## Free energy of a proton–electron step: computational hydrogen electrode

**Result.** Let $\mathrm{R}+n(\mathrm{H^+}+e^-)\to\mathrm{P}$ be a reduction. Then

$$\Delta G_\text{red}=\Delta G_0+neU_\text{RHE},\qquad \Delta G_\text{ox}=-\Delta G_0-neU_\text{RHE},$$

$$eU_\text{RHE}=eU_\text{SHE}+k_BT\ln 10\;\mathrm{pH}.$$

The oxidation is the reverse step, and $e>0$. For $\mathrm{R}+\tfrac n2\mathrm{H_2}\to\mathrm{P}$ with H₂ at 1 bar, $\Delta G_0=\Delta E+\Delta\mathrm{ZPE}-T\Delta S$.

**Premises.** The thermal part of the enthalpy change and liquid-junction potentials are set to zero. $\Delta G_0$ is taken at fixed coverage and as independent of $U$ and pH.

**Setting.** H on Pt(111) has $n=1$, with \* a free site. The electrode is at $U_\text{SHE}=$ 0.20 V and 298.15 K, at pH 0 and pH 13. The model's assumed parameters are $\Delta E=$ −0.35 eV, $\Delta\mathrm{ZPE}=$ 0.05 eV and $\Delta S=$ −0.7 meV/K, so $\Delta G_0=$ -0.091 eV.

### Wrong attempt: desorption by oxidation

*This attempt contains a sign error.*

1. Adsorption, $*+\mathrm{H^+}+e^-\to\mathrm{H}^*$, has $\Delta G_\text{red}=\Delta G_0+eU_\text{RHE}$.
2. Desorption reverses the chemistry, so $\Delta G_0$ changes sign.
3. One electron is still transferred, so the term $+eU_\text{RHE}$ stays: $\Delta G_\text{ox}=-\Delta G_0+eU_\text{RHE}$.
4. This gives 0.291 eV at pH 0 and 1.060 eV at pH 13: desorption appears uphill at both.

### Symptom

Adsorption followed by desorption at the same $U$ and pH restores the initial state, so the two free energies must sum to zero. Lines 1 and 3 sum to $2eU_\text{RHE}$.

### Faulty line

Line 3 is at fault. The electron is a reactant in adsorption and a product in desorption, so its potential term must change sign too.

### Mended derivation

Take the inner potential of the solution as zero. With $\mathrm{pH}=-\log_{10}a_{\mathrm{H^+}}$,

$$\mu_{\mathrm{H^+}}=\mu^\circ_{\mathrm{H^+}}-k_BT\ln10\;\mathrm{pH},\qquad \mu_{e^-}=\mu^\circ_{e^-}-eU_\text{SHE}.$$

At pH 0 and $U_\text{SHE}=0$ the pair is in equilibrium with H₂ at 1 bar, so $\mu^\circ_{\mathrm{H^+}}+\mu^\circ_{e^-}=\tfrac12\mu_{\mathrm{H_2}}$. Adding the two expressions gives

$$\mu_{\mathrm{H^+}}+\mu_{e^-}=\tfrac12\mu_{\mathrm{H_2}}-eU_\text{RHE}.$$

The reduction consumes $n$ pairs:

$$\Delta G_\text{red}=G_\mathrm{P}-G_\mathrm{R}-n(\mu_{\mathrm{H^+}}+\mu_{e^-})=\Delta G_0+neU_\text{RHE},$$

where $\Delta G_0=G_\mathrm{P}-G_\mathrm{R}-\tfrac n2\mu_{\mathrm{H_2}}$. The oxidation releases them:

$$\Delta G_\text{ox}=G_\mathrm{R}+n(\mu_{\mathrm{H^+}}+\mu_{e^-})-G_\mathrm{P}=-\Delta G_0-neU_\text{RHE}.$$

If water supplies the proton, $\mathrm{R}+n\mathrm{H_2O}+ne^-\to\mathrm{P}+n\mathrm{OH^-}$, equilibrium of water with its ions gives $\mu_{\mathrm{H_2O}}-\mu_{\mathrm{OH^-}}=\mu_{\mathrm{H^+}}$. The free energy is therefore the same.

### Size of the error

| Quantity | pH 0 | pH 13 |
|---|---:|---:|
| $U_\text{RHE}$ (V) | 0.200 | 0.969 |
| Adsorption, $\Delta G_\text{red}$ (eV) | 0.109 | 0.878 |
| Desorption, correct (eV) | -0.109 | -0.878 |
| Desorption, wrong (eV) | 0.291 | 1.060 |
| Error, $2eU_\text{RHE}$ (eV) | 0.400 | 1.938 |

In this model desorption is downhill at both pH values, and the slip reverses both verdicts. At fixed $U_\text{SHE}$, raising the pH from 0 to 13 increases the error by $2k_BT\ln10\,\Delta\mathrm{pH}=$ 1.538 eV.

The plot below shows the adsorption free energy and both versions of the desorption free energy against $U_\text{RHE}$, with $\Delta G_0=$ -0.091 eV held fixed; the vertical lines mark pH 0 and pH 13 at $U_\text{SHE}=$ 0.20 V. The correct desorption line mirrors the adsorption line about zero, and the two cross at $U_\text{RHE}=$ 0.091 V, above which desorption is downhill. The wrong line instead runs parallel to adsorption and meets the correct one only at $U_\text{RHE}=0$.

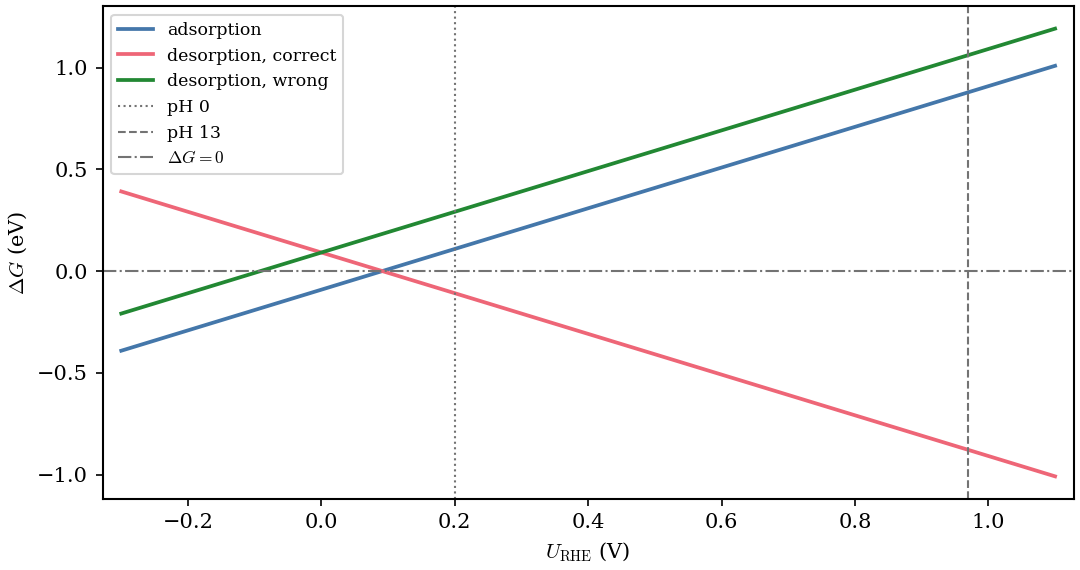

